\section*{Does the half-filled Hubbard dimer have a Mott pole in its self-energy?}

\textbf{Question.} I want to model interlayer-dimerised 1T-TaS$_2$ as a set of independent two-site Hubbard clusters, with one electron per site, a hopping $t$ between the two layers of a pair and an on-site repulsion $U$. For $U=0$ I get a gap $2t$ between the bonding and antibonding levels, which I will call the Peierls limit. For $t\to0$ I get a gap $U$ and a self-energy with a pole at zero frequency, which I will call the Mott limit. What are the self-energy and the gap in between? Does the zero-frequency pole appear at some finite $U/t$? If it does not, how can the gap become of order $U$? I would like to see all the steps and one set of numbers.

\bigskip

\textbf{Answer.} For $t>0$ the self-energy has no pole at zero frequency. Its poles lie at $\omega=\pm3t$, whatever the value of $U>0$, and they merge into the Mott pole as $t\to0$. The gap is $\sqrt{U^2+16t^2}-2t$. To show this, we diagonalise the dimer, build its Green's function from the eigenstates and invert Dyson's equation.

\subsection*{1. Premises and conventions}

There are two equivalent sites $i=1,2$ with one orbital each, and the Hamiltonian is
\begin{equation}
H=-t\sum_{\sigma}\left(c^\dagger_{1\sigma}c_{2\sigma}+c^\dagger_{2\sigma}c_{1\sigma}\right)+U\sum_{i}n_{i\uparrow}n_{i\downarrow},
\end{equation}
with $n_{i\sigma}=c^\dagger_{i\sigma}c_{i\sigma}$ and fixed parameters $t>0$ and $U>0$. The cases $U=0$ and $t=0$ are reached as limits. The temperature is zero and the chemical potential is $\mu=U/2$. We work with $K=H-\mu N$, where $N$ is the electron number, and call its ground state $|\Psi\rangle$ and its lowest eigenvalue $K_0$.

We set $\hbar=1$, so that $\omega$ is an energy, measured from $\mu$. For two annihilation operators $x$ and $y$ of spin-up electrons the Green's function is
\begin{equation}
G_{xy}(\omega)=\langle\Psi|\,x\,\frac{1}{\omega-(K-K_0)}\,y^\dagger|\Psi\rangle+\langle\Psi|\,y^\dagger\frac{1}{\omega+(K-K_0)}\,x\,|\Psi\rangle .
\label{eq:G}
\end{equation}
The first term adds an electron and the second removes one. The retarded function follows from $\omega\to\omega+i0^+$. The self-energy is the $2\times2$ matrix defined by Dyson's equation,
\begin{equation}
G^{-1}(\omega)=\omega+\mu-h-\Sigma(\omega),
\label{eq:dyson}
\end{equation}
where $h$ is the hopping matrix, with $h_{12}=h_{21}=-t$ and zero diagonal. With this convention $\Sigma$ contains the constant Hartree term.

\subsection*{2. The spectrum}

Introduce the bonding and antibonding operators
\begin{equation}
b_\sigma=\frac{c_{1\sigma}+c_{2\sigma}}{\sqrt2},\qquad a_\sigma=\frac{c_{1\sigma}-c_{2\sigma}}{\sqrt2}.
\end{equation}
The hopping term becomes $-t\sum_\sigma(b^\dagger_\sigma b_\sigma-a^\dagger_\sigma a_\sigma)$, so the bonding level lies at $-t$ and the antibonding level at $+t$. Exchanging the two sites leaves $H$ unchanged, keeps $b_\sigma$ and reverses the sign of $a_\sigma$. The eigenstates can therefore be classified as even or odd under this exchange.

\textbf{Zero and four electrons.} The empty dimer has energy $0$ and the full one has energy $2U$. Both have $K=0$.

\textbf{One electron.} The interaction vanishes, so the energy is $-t$ for an electron in $b$ and $+t$ for an electron in $a$. The eigenvalues of $K$ are $\mp t-U/2$.

\textbf{Three electrons.} In every configuration one site holds two electrons and the other holds one, so the interaction equals the constant $U$. The eigenstates are then those of the hopping term. The occupation $b^2a$ has energy $U-t$, and $a^2b$ has energy $U+t$. Subtracting $3\mu$ gives $\mp t-U/2$ again.

\textbf{Two electrons.} There are six states. The state $c^\dagger_{1\uparrow}c^\dagger_{2\uparrow}|0\rangle=a^\dagger_\uparrow b^\dagger_\uparrow|0\rangle$ has no double occupancy and has hopping energy $-t+t=0$. By spin-rotation symmetry all three triplet states have energy $0$. With $|d_i\rangle=c^\dagger_{i\uparrow}c^\dagger_{i\downarrow}|0\rangle$, the odd singlet is
\begin{equation}
\frac{|d_1\rangle-|d_2\rangle}{\sqrt2}=\frac{b^\dagger_\uparrow a^\dagger_\downarrow+a^\dagger_\uparrow b^\dagger_\downarrow}{\sqrt2}\,|0\rangle .
\end{equation}
The left side shows that its interaction energy is $U$, and the right side that its hopping energy is zero, so it is an eigenstate of energy $U$.

The remaining two states are the even singlets
\begin{equation}
|D\rangle=\frac{|d_1\rangle+|d_2\rangle}{\sqrt2},\qquad
|S\rangle=\frac{c^\dagger_{1\uparrow}c^\dagger_{2\downarrow}+c^\dagger_{2\uparrow}c^\dagger_{1\downarrow}}{\sqrt2}\,|0\rangle .
\end{equation}
Multiplying out the bonding and antibonding operators gives
\begin{equation}
|B\rangle=b^\dagger_\uparrow b^\dagger_\downarrow|0\rangle=\frac{|D\rangle+|S\rangle}{\sqrt2},\qquad
|A\rangle=a^\dagger_\uparrow a^\dagger_\downarrow|0\rangle=\frac{|D\rangle-|S\rangle}{\sqrt2}.
\end{equation}
These have hopping energies $-2t$ and $+2t$. In this subspace the interaction is $U|D\rangle\langle D|$ with $|D\rangle=(|B\rangle+|A\rangle)/\sqrt2$, so each of its four matrix elements is $U/2$. In the basis $(|B\rangle,|A\rangle)$,
\begin{equation}
H=\begin{pmatrix}U/2-2t&U/2\\U/2&U/2+2t\end{pmatrix}
=\frac U2+\frac R2\begin{pmatrix}-\cos2\theta&\sin2\theta\\ \sin2\theta&\cos2\theta\end{pmatrix},
\end{equation}
where
\begin{equation}
R=\sqrt{U^2+16t^2},\qquad\cos2\theta=\frac{4t}{R},\qquad\sin2\theta=\frac UR .
\label{eq:R}
\end{equation}
The last matrix has eigenvalues $\pm1$, and the vector $(\cos\theta,-\sin\theta)$ belongs to $-1$. The two energies are thus $(U\pm R)/2$. Subtracting $2\mu$ from the lower one gives
\begin{equation}
|\Psi\rangle=\cos\theta\,|B\rangle-\sin\theta\,|A\rangle,\qquad K_0=-\frac{U+R}{2}.
\label{eq:gs}
\end{equation}

This is the ground state over all particle numbers. Since $R>U$, its energy $(U-R)/2$ is negative and lies below the other two-electron levels. The one- and three-electron levels lie above $K_0$ by $R/2\mp t$, which is positive because $R>4t$. The empty and full states have $K=0>K_0$. The choice $\mu=U/2$ therefore gives a nondegenerate, half-filled, even singlet, with $\langle n_{i\sigma}\rangle=1/2$ by symmetry.

\subsection*{3. The Green's function}

Because $|\Psi\rangle$ is a singlet, both spin directions have the same Green's function. Because it is even, $b_\uparrow$ and $a_\uparrow$ take it to states of opposite parity, and so do their adjoints. Hence $G_{ab}=G_{ba}=0$, and $G$ is diagonal in the bonding and antibonding basis, with entries $G_b$ and $G_a$.

Acting on \eqref{eq:gs}, each of the four operators produces a single eigenstate of $K$:
\begin{equation}
\begin{aligned}
b_\uparrow|\Psi\rangle&=\cos\theta\;b^\dagger_\downarrow|0\rangle, & K-K_0&=R/2-t,\\
b^\dagger_\uparrow|\Psi\rangle&=-\sin\theta\;b^\dagger_\uparrow|A\rangle, & K-K_0&=R/2+t,\\
a_\uparrow|\Psi\rangle&=-\sin\theta\;a^\dagger_\downarrow|0\rangle, & K-K_0&=R/2+t,\\
a^\dagger_\uparrow|\Psi\rangle&=\cos\theta\;a^\dagger_\uparrow|B\rangle, & K-K_0&=R/2-t.
\end{aligned}
\end{equation}
By \eqref{eq:G}, an addition gives a pole at $\omega=K-K_0$ and a removal gives one at $\omega=-(K-K_0)$. The weight of each pole is the squared amplitude. Therefore
\begin{equation}
\begin{aligned}
G_b(\omega)&=\frac{\cos^2\theta}{\omega-t+R/2}+\frac{\sin^2\theta}{\omega-t-R/2},\\
G_a(\omega)&=\frac{\cos^2\theta}{\omega+t-R/2}+\frac{\sin^2\theta}{\omega+t+R/2},
\end{aligned}
\label{eq:poles}
\end{equation}
with $\cos^2\theta=\tfrac12(1+4t/R)$ and $\sin^2\theta=\tfrac12(1-4t/R)$. The two functions obey $G_a(\omega)=-G_b(-\omega)$.

\subsection*{4. The self-energy}

Put $G_b$ over a common denominator. By \eqref{eq:R} the numerator is
\begin{equation}
(\omega-t)-\frac R2\cos2\theta=\omega-3t,
\end{equation}
from which $U$ has dropped out. The denominator is
\begin{equation}
(\omega-t)^2-\frac{R^2}{4}=(\omega-t)^2-4t^2-\frac{U^2}{4}=(\omega+t)(\omega-3t)-\frac{U^2}{4}.
\end{equation}
Dividing the denominator by the numerator, and using $G_a(\omega)=-G_b(-\omega)$, we get
\begin{equation}
G_b^{-1}=\omega+t-\frac{U^2/4}{\omega-3t},\qquad G_a^{-1}=\omega-t-\frac{U^2/4}{\omega+3t}.
\label{eq:inv}
\end{equation}
In this basis Dyson's equation \eqref{eq:dyson} reads $G_b^{-1}=\omega+U/2+t-\Sigma_b$ and $G_a^{-1}=\omega+U/2-t-\Sigma_a$. Comparison with \eqref{eq:inv} yields
\begin{equation}
\boxed{\;\Sigma_b(\omega)=\frac U2+\frac{U^2/4}{\omega-3t},\qquad\Sigma_a(\omega)=\frac U2+\frac{U^2/4}{\omega+3t}\;}
\label{eq:sigma}
\end{equation}
The constant $U/2$ is the Hartree term $U\langle n_{i\downarrow}\rangle$, and it cancels $\mu$. The dynamical part has one pole in each channel, located at the zero of the corresponding Green's function. No expansion was made, so \eqref{eq:sigma} holds for every $U/t$ under the premises of Section 1.

Transforming back to the sites gives $\Sigma_{11}=\Sigma_{22}=(\Sigma_b+\Sigma_a)/2$ and $\Sigma_{12}=\Sigma_{21}=(\Sigma_b-\Sigma_a)/2$, that is,
\begin{equation}
\Sigma_{11}(\omega)=\frac U2+\frac{U^2}{4}\,\frac{\omega}{\omega^2-9t^2},\qquad
\Sigma_{12}(\omega)=\frac{U^2}{4}\,\frac{3t}{\omega^2-9t^2}.
\label{eq:site}
\end{equation}
Since $\Sigma_{12}\neq0$, no self-energy that is diagonal in the site index reproduces the full matrix $G$.

\subsection*{5. The gap}

Define the gap $\Delta$ as the distance from the highest removal pole to the lowest addition pole. In \eqref{eq:poles} these lie at $-(R/2-t)$ and $+(R/2-t)$, so
\begin{equation}
\boxed{\;\Delta=\sqrt{U^2+16t^2}-2t\;}
\label{eq:gap}
\end{equation}
The lowest energies $E_N$ of $H$ with $N$ electrons give the same value: $E_3+E_1-2E_2=(U-t)-t-(U-R)=R-2t$. Expanding the square root on either side gives
\begin{equation}
\begin{aligned}
\Delta&=2t+\frac{U^2}{8t}+O\!\left(\frac{U^4}{t^3}\right), && U\ll t,\\
\Delta&=U-2t+\frac{8t^2}{U}+O\!\left(\frac{t^4}{U^3}\right), && t\ll U.
\end{aligned}
\end{equation}
The gap thus runs from the Peierls value $2t$ to the Mott value $U$. At fixed $t$ it is a smooth function of $U$ with $\partial\Delta/\partial U=U/R>0$, so it neither closes nor has a singularity on the way.

\subsection*{6. What happens at zero frequency}

For $t>0$ both elements of \eqref{eq:site} are finite at $\omega=0$:
\begin{equation}
\Sigma_{11}(0)=\frac U2,\qquad\Sigma_{12}(0)=-\frac{U^2}{12t}.
\end{equation}
The diagonal element cancels $\mu$, and the off-diagonal element adds to $h_{12}=-t$. The static matrix $h+\Sigma(0)-\mu=-G^{-1}(0)$ is therefore that of a noninteracting dimer with hopping
\begin{equation}
t_{\mathrm{eff}}=t+\frac{U^2}{12t}.
\label{eq:teff}
\end{equation}
Its levels lie at $\mp t_{\mathrm{eff}}$. At zero frequency the repulsion acts as an enhancement of the bonding--antibonding splitting, from $2t$ to $2t_{\mathrm{eff}}$.

This static splitting differs from the gap, because a pole of $G$ is fixed by the self-energy at the frequency of that pole. Setting $G_b^{-1}=0$ at $\omega=-\Delta/2$ in \eqref{eq:inv} gives
\begin{equation}
\frac\Delta2=t+\frac{U^2/4}{3t+\Delta/2}.
\label{eq:self}
\end{equation}
Equation \eqref{eq:teff} is this expression with the positive term $\Delta/2$ dropped from the denominator. Hence $2t<\Delta<2t_{\mathrm{eff}}$. As $t\to0$ the static splitting diverges, whereas \eqref{eq:self} reduces to $\Delta^2=U^2$. A gap of order $U$ thus comes from the residue $U^2/4$ of the self-energy, and it does not require the pole to lie at zero.

The Mott pole is recovered by taking $t\to0$ at fixed $\omega\neq0$. Then $\Sigma_{12}\to0$ and $\Sigma_{11}\to U/2+U^2/(4\omega)$: the two poles of $\Sigma_{11}$ at $\pm3t$, each of residue $U^2/8$, merge. The order of the limits matters:
\begin{equation}
\lim_{\omega\to0}\lim_{t\to0}\omega\,\Sigma_{11}=\frac{U^2}{4},\qquad
\lim_{t\to0}\lim_{\omega\to0}\omega\,\Sigma_{11}=0 .
\end{equation}

What does change at a finite $U/t$ is the position of the self-energy poles relative to the gap edges. They lie inside the gap when $3t<R/2-t$, which means $R>8t$, or
\begin{equation}
U>U_*=4\sqrt3\,t .
\label{eq:star}
\end{equation}
At fixed $U$ the derivative $\partial\Delta/\partial t=16t/R-2$ changes sign at the same point. A stronger hopping therefore reduces the gap when $U>U_*$ and enlarges it when $U<U_*$.

The gap $\Delta$, plotted against $t$ at an assumed $U=0.5$~eV, has its minimum exactly where it crosses the separation $6t$ of the self-energy poles, at $t=0.072$~eV. To the left of this point the poles lie inside the gap, but they merge only at $t=0$, where $\Delta=U$. Over the whole range shown the gap stays of order $U$ and above the Peierls value $2t$, although for $t>0$ there is no pole at zero frequency.

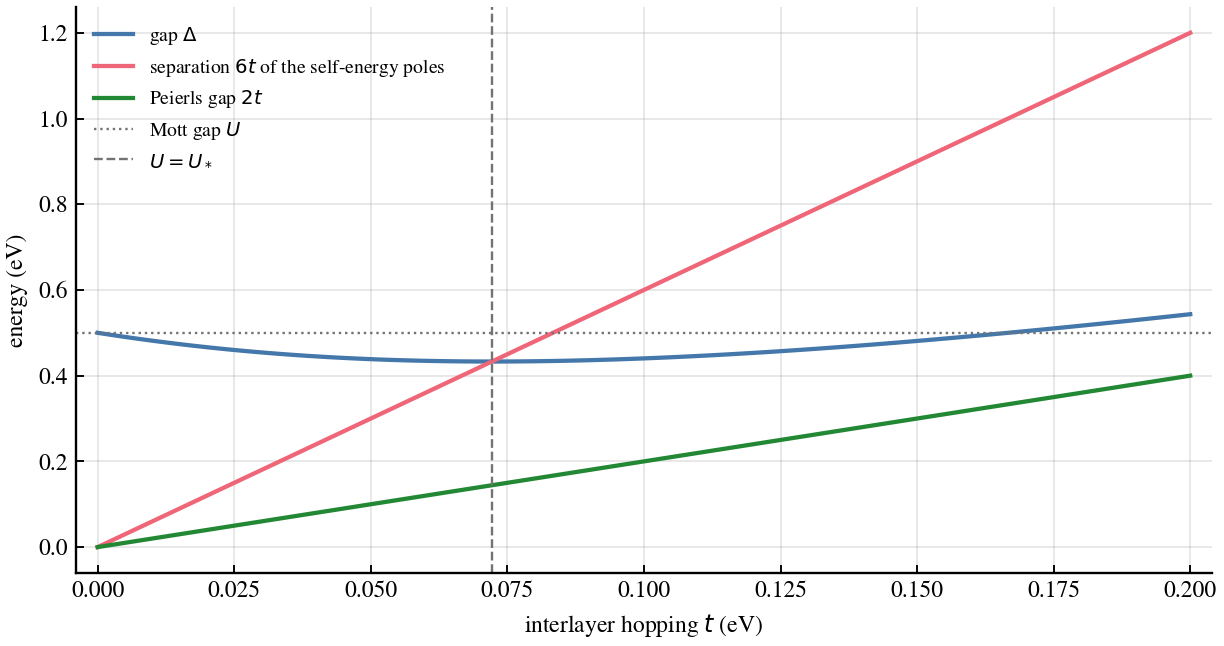

\subsection*{7. Numbers for an interlayer-dimerised stack}

Take your model of dimerised 1T-TaS$_2$: each in-plane cell of each layer carries one orbital and one electron, and the layers are bound in pairs. Hopping within a layer and between different pairs is set to zero, and the repulsion is on-site. The Hamiltonian is then a sum of independent dimers, so \eqref{eq:sigma} and \eqref{eq:gap} apply to each of them.

Assume the round values $t=0.1$~eV and $U=0.5$~eV. The results below belong to this model and are not measured properties of the material.

Equation \eqref{eq:R} gives $R=0.640$~eV. The gap edges lie at $\pm0.220$~eV, each with weight $0.812$ in its channel. The outer poles lie at $\pm0.420$~eV, each with weight $0.188$. The gap is
\begin{equation}
\Delta=0.440\ \mathrm{eV},
\end{equation}
between the Peierls value $2t=0.200$~eV and the Mott value $U=0.5$~eV.

The self-energy poles lie at $\pm0.300$~eV. They are outside the gap, since $U$ is below $U_*=0.693$~eV from \eqref{eq:star}. At zero frequency $\Sigma_{12}(0)=-0.208$~eV, so $t_{\mathrm{eff}}=0.308$~eV, and the static splitting of $0.617$~eV exceeds the gap by a factor of $1.40$. In this model the repulsion raises the gap to $2.20$ times its Peierls value, while the self-energy stays finite at $\omega=0$.